\section{Gibbs--Thomson law for two-dimensional islands}

A one-layer island on a crystal terrace exchanges atoms with the adatoms around it. The edge costs free energy, and a small island has more edge per atom than a large one. The adatom density in equilibrium with the island therefore depends on its radius $R$:
\begin{equation}
n(R)=n_\infty\exp\!\left(\frac{g s}{kT R}\right).
\label{eq:gt}
\end{equation}
Here $g$ is the edge free energy per length (the line tension), $s$ is the area per atom in the island, $T$ is the temperature, $k$ is Boltzmann's constant, and $n_\infty$ is the density in equilibrium with a straight edge. At fixed chemical potential of the adatoms this equilibrium is unstable.

The system is a model of homoepitaxial metal islands on a (111) terrace, of the kind formed by Pt on Pt(111). Island and substrate consist of the same atoms, so the top of the island offers the same adsorption sites as the terrace. Adatoms cover both at the same density, and the area open to them does not change when the island grows. The line tension is taken as isotropic, which makes the island circular, and elastic interactions are left out. Chemical potentials are written as $\mu$, with $\mu_\infty$ the value at which a straight edge is in equilibrium, and $\Delta\mu=\mu-\mu_\infty$.

\subsection{First derivation: free energy of a closed terrace}

Let a terrace of fixed area $A$ hold an island of $N$ atoms and $M$ adatoms, with $N+M$ fixed. The island has area $\pi R^2=Ns$ and perimeter $2\pi R=2\sqrt{\pi sN}$. If $f$ is the free energy per atom of an extended layer, the island contributes
\begin{equation}
F_{\rm i}(N)=fN+2g\sqrt{\pi sN}.
\label{eq:fi}
\end{equation}

The adatoms have $n_0A$ sites available, where $n_0$ is the site density. Each adatom has the one-site partition function $q=e^{-e_1/kT}$, which defines its free energy $e_1$ on a given site. For independent adatoms with $M\ll n_0A$ the partition function is $(n_0A\,q)^M/M!$. Stirling's formula for $M\gg1$ then gives
\begin{equation}
F_{\rm g}(M)=e_1M+kTM\left[\ln\frac{M}{n_0A}-1\right].
\label{eq:fg}
\end{equation}

Move one atom from the gas to the island. Since $dM=-dN$, the total free energy $F=F_{\rm i}+F_{\rm g}$ changes at the rate
\begin{equation}
\frac{dF}{dN}=f+g\sqrt{\frac{\pi s}{N}}-e_1-kT\ln\frac{n}{n_0},
\qquad n=\frac{M}{A}.
\label{eq:df}
\end{equation}
Substitution of $N=\pi R^2/s$ turns the edge term into $gs/R$. In equilibrium the derivative vanishes, and
\begin{equation}
n(R)=n_0\,e^{(f-e_1)/kT}\,e^{gs/(kTR)} .
\end{equation}
For $R\to\infty$ the last factor becomes 1, so the product of the first two factors is $n_\infty$. This is Eq.~\eqref{eq:gt}.

\paragraph{Stability at fixed chemical potential.}
Connect the terrace to a reservoir that holds $\mu$ fixed. The adatom density is then fixed, and the gas adds a constant to the grand potential because its area is constant. An extended layer has $\mu_\infty=f$. The part that depends on the island is
\begin{equation}
\Omega(R)=F_{\rm i}-\mu N=2\pi gR-\frac{\pi R^2}{s}\Delta\mu .
\label{eq:omega}
\end{equation}
For $\Delta\mu>0$ it is stationary at $R_*=gs/\Delta\mu$. There
\begin{equation}
\Omega(R_*)=\pi gR_*,\qquad
\left.\frac{d^2\Omega}{dR^2}\right|_{R_*}=-\frac{2\pi\Delta\mu}{s}=-\frac{2\pi g}{R_*}<0 .
\label{eq:curv}
\end{equation}
The equilibrium is a maximum. The slope $d\Omega/dR=2\pi g(1-R/R_*)$ is positive below $R_*$ and negative above it. An island slightly too small lowers the grand potential by shrinking, and one slightly too large lowers it by growing.

\paragraph{Role of the reservoir.}
On the closed terrace the gas is depleted when the island grows. A second derivative of $F$ at fixed $N+M$ gives
\begin{equation}
\frac{d^2F}{dN^2}=-\frac{gs^2}{2\pi R^3}+\frac{kT}{M}.
\label{eq:closed}
\end{equation}
The first term comes from the edge and the second from the depletion of the gas. The equilibrium is locally stable if
\begin{equation}
M<M_{\rm c}=\frac{2\pi R^3kT}{gs^2}.
\label{eq:mc}
\end{equation}
As the terrace grows at fixed $n$, $M$ increases without bound, the second term of Eq.~\eqref{eq:closed} tends to zero, and the instability at fixed chemical potential returns.

\subsection{Second derivation: a continuous edge profile}

The second route does not start from an island with a sharp edge and a given perimeter cost. It describes the surface by a smooth height $\phi$, counted in atomic layers above the terrace and without the adatoms. The terrace has $\phi$ near 0 and the island has $\phi$ near 1. The line tension follows from the profile.

At fixed $\mu$ take the grand potential
\begin{equation}
\Omega[\phi]=\int\left[\frac{\kappa}{2}|\nabla\phi|^2+V(\phi)\right]dA,
\qquad V(\phi)=W(\phi)-\frac{\Delta\mu}{s}\phi .
\label{eq:func}
\end{equation}
The constant $\kappa>0$ penalizes gradients. The function $W\ge0$ has period 1 and vanishes at integer $\phi$, because complete layers are equivalent. The linear term is the gain from adding $\phi/s$ atoms per area. The common contribution of the adatom gas is omitted, and $W$ and $\kappa$ do not depend on $\mu$.

\paragraph{Straight edge.}
For $\Delta\mu=0$ a straight edge along the line $x=0$ obeys $\kappa\phi''=W'(\phi)$. Multiplication by $\phi'$ and integration from a plateau give $\kappa\phi'^2/2=W$. The free energy per length is therefore
\begin{equation}
g=\int_{-\infty}^{\infty}\left[\frac{\kappa}{2}\phi'^2+W\right]dx
=\int_{-\infty}^{\infty}\kappa\phi'^2\,dx
=\int_0^1\sqrt{2\kappa W(\phi)}\,d\phi .
\label{eq:g}
\end{equation}

\paragraph{Circular edge.}
A stationary circular profile $\phi(r)$ obeys
\begin{equation}
\kappa\left(\phi''+\frac{\phi'}{r}\right)=V'(\phi),\qquad \phi'(0)=0,\quad \phi'(\infty)=0 .
\label{eq:el}
\end{equation}
Multiply by $\phi'$ and integrate over all $r$. The term $\kappa\phi''\phi'$ is the derivative of $\kappa\phi'^2/2$ and contributes nothing, so
\begin{equation}
\int_0^\infty\frac{\kappa\phi'^2}{r}\,dr=V(\phi(\infty))-V(\phi(0)).
\label{eq:first}
\end{equation}

Far outside, $\phi$ lies at a minimum $\phi_{\rm o}$ of $V$. Periodicity of $W$ places another minimum at $\phi_{\rm o}+1$, with $V(\phi_{\rm o}+1)=V(\phi_{\rm o})-\Delta\mu/s$. Let $w=\sqrt{\kappa/V''(\phi_{\rm o})}$ be the edge width. Inside the island a small deviation from $\phi_{\rm o}+1$ obeys the linearized equation and is proportional to the modified Bessel function $I_0(r/w)$. For $R\gg w$ it has decayed exponentially at the centre, and the right side of Eq.~\eqref{eq:first} tends to $\Delta\mu/s$.

On the left side $\phi'^2$ is concentrated at $r=R$ within a width of order $w$. For $R\gg w$ and small $\Delta\mu$, the profile near the edge tends to that of the straight edge, and $1/r$ may be replaced by $1/R$. With Eq.~\eqref{eq:g} the left side becomes $g/R$, hence
\begin{equation}
\Delta\mu=\frac{gs}{R}.
\label{eq:dmu}
\end{equation}

To obtain the density, let each adsorption site be empty or hold one adatom, independently of the others. In the grand canonical ensemble its mean occupation gives
\begin{equation}
n=\frac{n_0}{1+e^{(e_1-\mu)/kT}},\qquad
\frac{n}{n_0-n}=e^{(\mu-e_1)/kT}.
\label{eq:occ}
\end{equation}
For $n\ll n_0$ the density is proportional to $e^{\mu/kT}$, so $n(R)/n_\infty=e^{\Delta\mu/kT}$. Equation~\eqref{eq:dmu} then yields Eq.~\eqref{eq:gt}.

\paragraph{Instability of the profile.}
Let $W$ be three times differentiable. Replace $\phi$ by $\phi+\varepsilon\eta(r)$. The term of first order in $\varepsilon$ vanishes, and the second-order term is $\varepsilon^2Q/2$ with
\begin{equation}
Q[\eta]=2\pi\int_0^\infty\left[\kappa\eta'^2+V''(\phi)\eta^2\right]r\,dr .
\label{eq:q}
\end{equation}
Choose $\eta=\phi'$, which to first order displaces the edge radially. Differentiation of Eq.~\eqref{eq:el} with respect to $r$ gives
\begin{equation}
-\kappa\left(\eta''+\frac{\eta'}{r}\right)+V''(\phi)\eta=-\frac{\kappa\eta}{r^2}.
\end{equation}
Integrate the gradient term of Eq.~\eqref{eq:q} by parts. The boundary term $r\eta\eta'$ vanishes at both ends, and
\begin{equation}
Q[\phi']=-2\pi\int_0^\infty\frac{\kappa\phi'^2}{r}\,dr<0 .
\label{eq:neg}
\end{equation}
A displacement of the edge in either direction lowers the grand potential. The sign does not require $R\gg w$. In that limit $Q[\phi']\to-2\pi g/R$, which agrees with the curvature in Eq.~\eqref{eq:curv}.

\paragraph{A profile in closed form.}
The limit can be followed explicitly for $W=\tfrac{1}{2}a(\phi-m)^2$, where $m$ is the integer nearest to $\phi$ and $a>0$. This $W$ is continuous, with a kink at half-integers, so Eq.~\eqref{eq:first} still holds. Equation~\eqref{eq:g} gives $g=\sqrt{\kappa a}/4=aw/4$, with $w=\sqrt{\kappa/a}$. Define $R$ by $\phi(R)=\tfrac12$, and set $\rho=R/w$ and $\delta=\Delta\mu/(as)$. The regular solutions are
\begin{equation}
\phi=\begin{cases}
1+\delta-\rho K_1(\rho)\,I_0(r/w), & r<R,\\
\delta+\rho I_1(\rho)\,K_0(r/w), & r>R .
\end{cases}
\end{equation}
The slopes agree at $R$, and the values agree because $I_0(\rho)K_1(\rho)+I_1(\rho)K_0(\rho)=1/\rho$. The condition $\phi(R)=\tfrac12$ fixes the chemical potential:
\begin{equation}
\Delta\mu=\frac{4gs}{w}\left[\frac12-\rho I_1(\rho)K_0(\rho)\right]
=\frac{gs}{R}\left[1+\frac{3w^2}{8R^2}+\dots\right].
\label{eq:bessel}
\end{equation}
The second form follows from the large-argument expansions of $I_1$ and $K_0$. It recovers Eq.~\eqref{eq:dmu} and gives the leading correction for a finite edge width in this model.

\subsection{Values for a model terrace}

Take $T=$ 1000 K and assume $g=$ 0.8 eV/nm, $s=$ 0.07 nm$^2$, $w=$ 0.3 nm and $n_\infty=$ 0.01 nm$^{-2}$. The results belong to this model and are not data for platinum. The length $gs/kT$, which sets the scale of the exponent, is 0.650 nm. The table compares the limiting law with the first form of Eq.~\eqref{eq:bessel}. The last column uses Eq.~\eqref{eq:gt}.

\begin{center}
\begin{tabular}{cccc}
\hline
$R$ (nm) & $gs/R$ (meV) & $\Delta\mu$, finite width (meV) & $n(R)/n_\infty$\\
\hline
2 & 28.00 & 28.26 & 1.384\\
5 & 11.20 & 11.22 & 1.139\\
10 & 5.600 & 5.602 & 1.067\\
\hline
\end{tabular}
\end{center}

If a reservoir holds $n/n_\infty$ at 1.1, the unstable radius is $R_*=$ 6.82 nm and the maximum of the grand potential is $\pi gR_*=$ 17.1 eV. On a closed terrace, an island of radius 5 nm is locally stable if fewer than $M_{\rm c}=$ 1.73 × 10⁴ adatoms share the terrace with it. At the equilibrium density this bound corresponds to a square terrace with a side of 1230 nm.

Island radius $R$ is varied in the figure, which shows the grand potential $\Omega(R)$ of Eq.~\eqref{eq:omega} and its two terms for a reservoir at $n/n_\infty=$ 1.1, with $T=$ 1000 K, $g=$ 0.8 eV/nm and $s=$ 0.07 nm$^2$ held fixed. The edge term grows linearly and the area term falls quadratically, so their sum has a maximum at $R_*$. From there $\Omega$ decreases both when the island shrinks and when it grows.

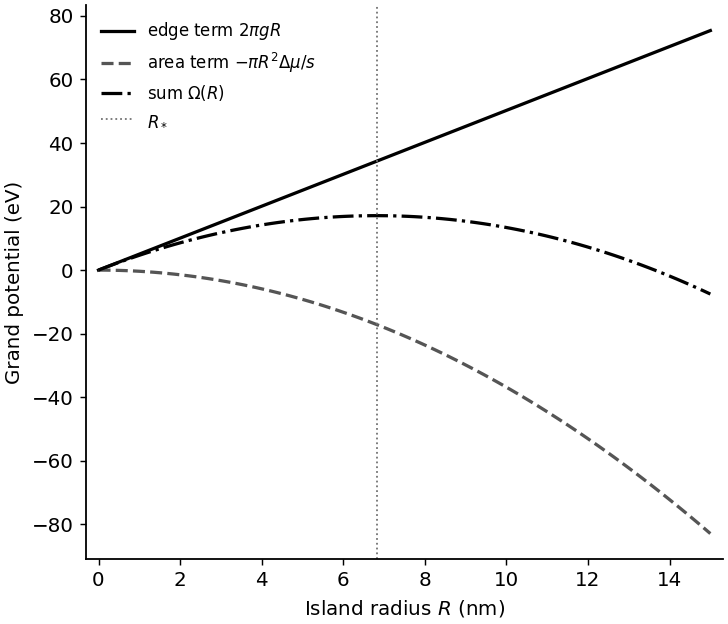

The law also fixes the direction of coarsening. Moving one atom from an island of radius $R_1$ to one of radius $R_2$ changes the free energy by
\begin{equation}
\Delta F=gs\left(\frac1{R_2}-\frac1{R_1}\right),
\end{equation}
which is negative for $R_2>R_1$. From 5 nm to 10 nm the change is −5.60 meV. If the gas at each edge is in local equilibrium with its island, the density is higher at the smaller island. If, further, the two islands exchange atoms only with each other through a quasi-steady gas, then by Fick's law adatoms diffuse from the smaller island to the larger one. The smaller island shrinks, its equilibrium density rises further, and the difference that drives the transfer increases.

\subsection{What each route assumes}

Both routes assume an isotropic edge, equal adatom coverage of terrace and island top, no elastic interaction, and independent adatoms with $n\ll n_0$. If the last inequality is dropped but the sites remain independent, Eqs.~\eqref{eq:dmu} and \eqref{eq:occ} give the exponential law for $n/(n_0-n)$ instead of $n$.

\paragraph{Closed terrace.}
The first route assumes that the island free energy splits into an area term and a perimeter term, with $f$, $g$ and $s$ independent of $R$. It treats $N$ as continuous, which requires $N\gg1$, and uses Stirling's formula for the gas. It needs no model of the edge: $g$ enters as a given free energy and may include the entropy of edge fluctuations. Its stability argument tests changes of radius at circular shape, and one direction of decreasing $\Omega$ suffices to prove instability.

\paragraph{Continuous profile.}
The second route assumes the square-gradient functional of Eq.~\eqref{eq:func}, a periodic $W$, and a stationary circular profile. It evaluates the functional at that profile and adds no fluctuations about it. The law requires $R\gg w$ and a small tilt $\Delta\mu/s$ compared with the barrier of $W$. The instability proof uses a three times differentiable $W$, but not a thin edge. In return, this route derives $g$ from $\kappa$ and $W$, and it obtains the $1/R$ dependence from the local equation for the profile, without a minimization over island size.